Z SCALING OF THE TIME-DEPENDENT THOMAS–FERMI ATOM: LIMITS, CROSSOVERS AND A d-SHELL LINE

1. RESULTS

Conventions. Atomic units are used (ħ = m = e = 4πε₀ = 1, speed of light c), except where Eh, the hartree, converts an energy to eV. The atom is neutral with nuclear charge Z. Time dependence is exp(−iωt), and α(ω) is the dipole polarisability. The oscillator-strength density is df/dω = (2ω/π) Im α, and the photoabsorption cross-section is σ = (4πω/c) Im α = (2π²/c) df/dω. The scaled frequency is Ω = ω/Z.

Premises. The electrons form a non-relativistic fluid in potential flow, with the local Thomas–Fermi kinetic energy and the Hartree repulsion. Exchange, correlation and density-gradient terms are absent.

(a) Scaling: α(ω) = a(Ω)/Z, hence σ = s(Ω) with one function s for all Z. The integral of σ over ω is 2π²Z/c, and the mean excitation energy is I = I₀Z.

(b) High frequency, Ω ≫ 1:
α = −Z/ω² + iD Z²/ω³ + …, σ = (4πD/c) Ω⁻²,
D = 4g²/(9√3), g = Γ(p/2 + 1/4)/Γ(p/2 + 3/4), p = √(11/12).
Numerically D = 0.4868. Corrections to σ enter at relative order Ω^(−2/3).

(c) Low frequency, Ω ≪ 1: α = C/ω with a complex number C free of Z, so σ tends to the constant (4π/c) Im C. The premise is that the causal response of the density tail has a finite C. The departure of the density from its tail form enters at relative order Ω^(λ/3), with λ = 0.772.

(d) The two regimes meet at Ω of order one, that is, at ω of order Z.

(e) A shell line of fixed strength, energy and width changes σ locally by a factor that tends to a constant at large Z. Its effect on ln I falls off as (ln Z)/Z.

2. DIMENSIONAL ANALYSIS AND PROOF OF THE SCALING

Dimensional analysis alone gives α/a₀³ as a function of two pure numbers, Z and ħω/Eh. The structure of the equations removes one of them. With density n, velocity u and an applied potential energy Fz per electron, the Bloch equations are

∂n/∂t + ∇·(nu) = 0,
∂u/∂t + (u·∇)u = −∇[½(3π²n)^(2/3) − Z/r + ∫n(r′)/|r − r′| d³r′ + Fz].

Set r = Z^(−1/3) x, n = Z² ñ, t = τ/Z, u = Z^(2/3) ũ and F = Z^(5/3) F̃. Each term of the first equation acquires the factor Z³, and each term of the second the factor Z^(5/3). The normalisation ∫n d³r = Z becomes ∫ñ d³x = 1. Hence Z drops out, in the full equations and in their linearised form.

The dipole moment scales as Z · Z^(−1/3) = Z^(2/3) and the field as Z^(5/3), so α scales as 1/Z at fixed Ω. In σ = (4π/c)(ω/Z) a″(Ω), where a″ is the imaginary part of a, no separate Z remains.

At high frequency each fluid element moves as a free charge and α → −Z/ω². On the imaginary axis α(iη) = ∫df/(ω² + η²), so the limit of η²α(iη) gives ∫df = Z. This fixes the integral of σ. The mean excitation energy is defined by ln I = (1/Z)∫ln(ω) df. Writing ω = ZΩ splits off ln Z and leaves a number free of Z, which proves I = I₀Z. The laws (b) and (c) make this integral converge at both ends.

3. HIGH FREQUENCY

The length at which the fluid responds follows from ω² ~ μ/r², where μ = ½(3π²n)^(2/3). Near the nucleus μ = Z/r, which gives r_ω ~ (Z/ω²)^(1/3). In units of the atomic radius Z^(−1/3) this is Ω^(−2/3), so absorption at large Ω takes place deep in the Coulomb region. There n = (2Z/r)^(3/2)/(3π²).

Two effects are dropped at leading order. Static screening shifts μ by a constant of order Z^(4/3), a relative change Ω^(−2/3) at r_ω. The induced repulsion has relative weight n/ω² ~ Ω⁻¹.

Let the change of μ be y(r) cos θ. Since dn/dμ = 3nr/(2Z), the linearised equations combine to

y″ + y′/(2r) − 2y/r² + kry = 3F/(2r), k = 3ω²/(2Z).

The regular homogeneous solution is v = r^(1/4) J_p(ξ), with ξ = (2/3)√k r^(3/2). The outgoing one contains the Hankel function H_p⁽¹⁾(ξ) instead. The outgoing condition applies because the sound speed √(2μ/3) falls as r⁻² in the outer tail, so that a wave needs infinite time to reach the edge and return.

With the weight r^(1/2), the Wronskian of the two solutions is 3i/π. The imaginary part of the Green function is therefore −(π/3) v(r)v(r′), and

∫r^(−1/2) Im y dr = −(π/2) F S², S = ∫r^(−1/2) v dr.

The substitution r → ξ and the Weber integral ∫ξ^(−1/2) J_p dξ = g/√2 give S² = g²/(3√k).

The dipole integral follows from multiplying the equation for y by r^(3/2) and integrating by parts. The boundary terms of the wave vanish for ω + i0, and

∫r^(5/2) Im y dr = (3/(2k)) ∫r^(−1/2) Im y dr.

From α = −(1/F)∫z δn d³r one obtains

Im α = (2π/Z) · (2Z)^(3/2)/(3π²) · (3/(2k)) · (π/2) S² = D Z²/ω³.

Causality fixes the real part of this correction. On the imaginary axis α is real, so a term in ω⁻³ must have an imaginary coefficient. This proves (b).

The tail law places the strength (2D/π)Z/Ω above Ω. Since df is non-negative and totals Z, the law cannot extend from infinity down to any Ω below 2D/π = 0.310.

4. LOW FREQUENCY

Far from the nucleus the neutral atom obeys ∇²μ = 4πn with n = (2μ)^(3/2)/(3π²). The power-law solution is

μ = (9π)²/(8r⁴), n = (9π/2)³/(3π²r⁶).

Neither contains Z. The response length from ω² ~ μ/r² is r_ω ~ ω^(−1/3), which lies in this tail when Ω ≪ 1. Scaling lengths with ω^(−1/3) removes ω from the tail equations, and α, a volume, becomes C/ω. The cross-section then tends to a constant.

The approach of the density to its tail has the form μ ∝ r⁻⁴(1 + εr^(−λ)). Linearising in ε gives (3 + λ)(4 + λ) = 18, whose positive root is λ = 0.772. At r_ω the correction has the relative size (r_ω Z^(1/3))^(−λ) = Ω^(λ/3), with exponent 0.257.

The low-frequency length ω^(−1/3) and the high-frequency length (Z/ω²)^(1/3) coincide at ω = Z, where both equal the atomic radius Z^(−1/3). This proves (d).

5. A PROFILE THAT JOINS THE REGIMES

For numbers an interpolation is assumed:

α = −Z/[ω(ω + iDZ)], s(Ω) = (4π/c) D/(Ω² + D²).

It is causal, carries the total strength Z and reproduces (b) at leading order. At Ω ≪ D it is constant, with leading relative correction −Ω²/D². At Ω ≫ D the relative correction to the tail law is −D²/Ω². These two corrections belong to the profile; those of the fluid equations are given in (b) and (c).

The asymptotes cross at Ω = D. The substitution Ω → D²/Ω shows that the logarithmic mean of Ω is D. Hence the profile has I₀ = D·Eh = 13.2 eV, and its crossover energy equals its mean excitation energy I₀Z.

6. A SHELL LINE AS A DEVIATION

A smooth function of Ω has no shells. Consider a model atom with Z = 50, the nuclear charge of tin, whose d shell is assumed to act as one damped oscillator:

α_s = N_s/(ω_s² − ω² − iΓω).

The assumed strength is N_s = 10, the assumed resonance wavelength is 13.5 nm, and the assumed width is Γ = 10 eV. The line energy is E_s = 91.8 eV. The remaining strength Z − N_s is assumed to keep the profile of section 5. All numbers below are results of this model.

Local deviation. At its centre the line contributes σ_s = 4πN_s/(cΓ). Its ratio to the full smooth profile is

R = (N_s D Eh/Γ)[1 + (E_s/(I₀Z))²], with Γ in energy units.

For Z ≫ E_s/I₀ = 6.93 the ratio tends to N_s D Eh/Γ, and the bracket gives the correction. For Z ≪ E_s/I₀ it would grow as Z⁻², but this range violates Z ≥ N_s. The line equals the smooth profile at a width of 135 eV for Z = 50; a narrower line exceeds it.

Deviation of the mean. With γ = Γ/E_s, the logarithmic mean energy of the oscillator is E_s exp(δ), where

δ = γ arccos(γ/2)/√(4 − γ²) for γ < 2.

Proof: put ω = ω_s exp(u). Then

δ = (2γ/π) ∫ u eᵘ/(4 sinh²u + γ²) du over all u.

The part even in u survives. With sin θ = γ/2, integration by parts leaves the integral of ln[(cosh u + cos θ)/(cosh u − cos θ)] from 0 to ∞. Its derivative with respect to θ is −π and it vanishes at θ = π/2, so it equals π(π/2 − θ). This yields δ.

For γ ≪ 1, δ = πγ/4 − γ²/4 + …. For γ > 2 the continuation is γ arcosh(γ/2)/√(γ² − 4), which tends to ln γ, so the mean energy tends to Γ. The crossover γ = 2 has δ = 1. Here γ = 0.109 and δ = 0.0827.

Adding the logarithmic moments gives

ln[I/(I₀Z)] = −(N_s/Z)[ln(I₀Z/E_s) − δ].

At fixed line parameters this vanishes as (ln Z)/Z, while R stays finite, which proves (e) for the model. Setting the derivative with respect to Z to zero gives the largest lowering at

Z* = (E_s/I₀) exp(1 + δ) = 20.5, where I/(I₀Z) = exp(−N_s/Z*) = 0.614.

Beyond Z* the mean returns towards the linear law.

The ratio I/(I₀Z) dips to its minimum at Z* and then climbs slowly towards one, the value of the linear law. It is plotted against Z for the model of this section, with the line held fixed at N_s = 10, E_s = 91.8 eV and Γ = 10 eV.

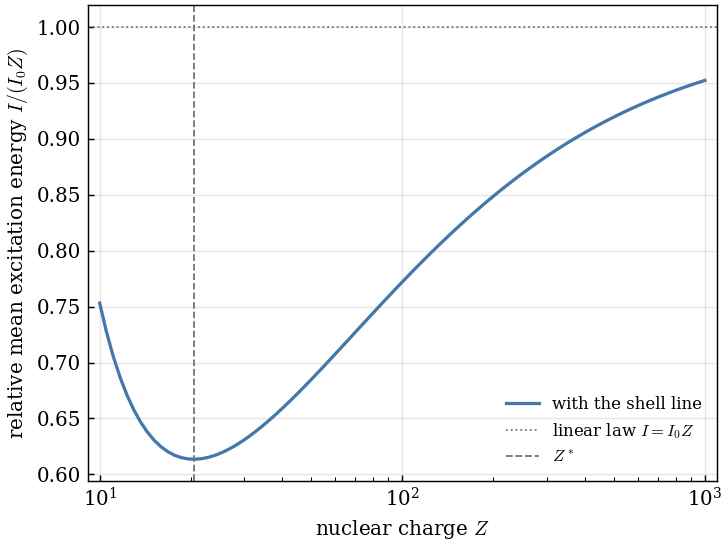

Numbers for the same assumed line in two model atoms:

Nuclear charge Z: 50; 83
Crossover energy I₀Z (eV): 662; 1100
Smooth σ at E_s (Å²): 0.0518; 0.0524
Line contribution σ_s (Å²): 0.699; 0.699
Ratio R: 13.5; 13.3
Mean I with the line (eV): 454; 823
I/(I₀Z): 0.685; 0.749

In both atoms the line lies below the crossover energy and exceeds the smooth profile at its centre. From the first atom to the second, I/(I₀Z) moves closer to one, whereas R changes by 1.2 percent of its second value. The integrated law I ∝ Z thus recovers with growing Z although the pointwise law σ = s(ω/Z) remains broken at the line.